\section{Total bounce time of a closing switch}

\subsection{General statement}

Let $y\ge 0$ be the gap between the moving and the fixed contact of a switch, with $y=0$ at touch. The moving contact is a point mass with one degree of freedom, and the fixed contact is rigid. Between impacts the net acceleration has constant magnitude $a>0$ and points towards closure, so $\ddot y=-a$. Each impact takes no time and reverses the velocity. The restitution coefficient $e$, with $0<e<1$, is the ratio of the speed just after an impact to the speed just before it, and it is the same for every impact.

First touch occurs at $t=0$ with speed $v>0$. Impact number $n=1,2,\dots$ then launches the contact with speed $e^{n}v$. With $\tau$ counted from that impact, the flight is
\begin{equation}
y(\tau)=e^{n}v\,\tau-\tfrac12 a\tau^{2},
\end{equation}
and it ends at the nonzero root
\begin{equation}
\tau_n=\frac{2e^{n}v}{a}.
\label{eq:flight}
\end{equation}
The first $N$ flights together last
\begin{equation}
\sum_{n=1}^{N}\tau_n=\frac{2ve}{a(1-e)}\left(1-e^{N}\right).
\label{eq:partial}
\end{equation}
Since $e^{N}\to0$, infinitely many flights fit into the finite time
\begin{equation}
T_{\mathrm b}=\frac{2ve}{a(1-e)}.
\label{eq:general}
\end{equation}
During flight $n$ the speed is at most $e^{n}v$ and the gap at most $e^{2n}v^{2}/(2a)$. Both bounds tend to zero, so the contact reaches $T_{\mathrm b}$ closed and at rest. The net closing force then holds it there against the contact reaction.

\subsection{Smallest model: a plate with fixed charge}

A constant acceleration follows from electrostatics if the actuator holds a fixed charge. Let a rigid plate of mass $m$ and area $A$ carry charge $Q$ and face a fixed electrode with charge $-Q$ across a vacuum spacing $s$. The field is taken as uniform between the plates and zero outside. The contacts are insulated from the charged faces and touch while $s$ is still positive. No spring, damping or other force acts during flight. The field energy and the attractive force are
\begin{equation}
U=\frac{Q^{2}s}{2\varepsilon_0A},\qquad
F=\frac{\mathrm dU}{\mathrm ds}=\frac{Q^{2}}{2\varepsilon_0A}.
\end{equation}
The force does not depend on $s$, hence
\begin{equation}
a=\frac{Q^{2}}{2\varepsilon_0Am}.
\label{eq:acc}
\end{equation}

The plate is released from rest at contact gap $g$. It first touches after the closing time
\begin{equation}
t_{\mathrm c}=\sqrt{\frac{2g}{a}}=\frac{2\sqrt{\varepsilon_0Amg}}{Q}.
\label{eq:close}
\end{equation}
An impact multiplies the kinetic energy by $e^{2}$, so energy conservation in flight gives the peak gap $g_n=e^{2n}g$ after impact $n$. Rise and fall each take $\sqrt{2g_n/a}=e^{n}t_{\mathrm c}$. Summing $2e^{n}t_{\mathrm c}$ over all flights yields
\begin{equation}
T_{\mathrm b}=\frac{2e}{1-e}\,t_{\mathrm c}
=\frac{4e}{1-e}\,\frac{\sqrt{\varepsilon_0Amg}}{Q}.
\label{eq:model}
\end{equation}

\subsection{Numbers for a metal contact}

The model metal contact has an assumed restitution coefficient $e=$ 0.3. The other assumed parameters are a square plate of side 100 $\mu$m, a mass of 50 ng, a charge of 1 pC and a contact gap of 1 $\mu$m. They give a force of 5.65 $\mu$N, an acceleration of 113 km\,s$^{-2}$, a first impact speed of 0.475 m/s and a closing time of 4.21 $\mu$s. The first three flights are as follows; the last column is the time from the end of the flight to $T_{\mathrm b}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & launch speed (mm/s) & peak gap (nm) & duration ($\mu$s) & time left ($\mu$s)\\
\hline
1 & 143 & 90 & 2.52 & 1.08\\
2 & 42.8 & 8.10 & 0.757 & 0.325\\
3 & 12.8 & 0.729 & 0.227 & 0.0974\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:model} gives a total bounce time of 3.61 $\mu$s.

\subsection{Comparison}

Energy conservation during the first approach gives $v=\sqrt{2ag}=at_{\mathrm c}$. Inserting this speed into the general result \eqref{eq:general} reproduces \eqref{eq:model} for every $Q$, $A$, $m$, $g$ and $e$ allowed by the premises. With the numerical values of $v$ and $a$ above, \eqref{eq:general} gives 3.61 $\mu$s, in agreement with the model.

A momentum balance confirms the result without using flight times. Count momentum towards closure as positive. Impact $n$ removes $m(1+e)e^{n-1}v$, while the closing force supplies $maT_{\mathrm b}$ in total. The momentum falls from $mv$ just before first touch to zero at $T_{\mathrm b}$:
\begin{equation}
mv+maT_{\mathrm b}-mv(1+e)\sum_{n=1}^{\infty}e^{n-1}=0.
\end{equation}
The sum equals $1/(1-e)$, and solving for $T_{\mathrm b}$ returns \eqref{eq:general}.

For release from rest, the time from release to the settled state is
\begin{equation}
t_{\mathrm c}+T_{\mathrm b}=\frac{1+e}{1-e}\,t_{\mathrm c}.
\end{equation}
The bounce time equals the closing time at $e=1/3$ and is shorter for smaller $e$. The model contact lies on the shorter side, with $T_{\mathrm b}/t_{\mathrm c}=$ 0.857, and settles 7.82 $\mu$s after release.

The total bounce time rises ever more steeply with the restitution coefficient and crosses the closing time, which does not depend on $e$, at $e=1/3$. The curve is $T_{\mathrm b}$ from \eqref{eq:model} against $e$, with the plate side held at 100 $\mu$m, the mass at 50 ng, the charge at 1 pC and the contact gap at 1 $\mu$m.

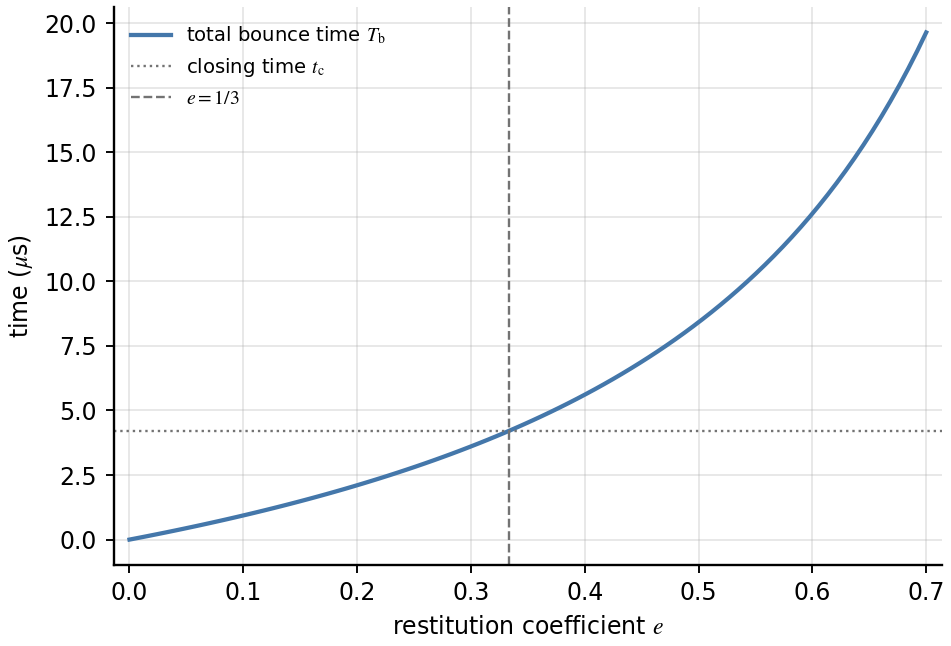

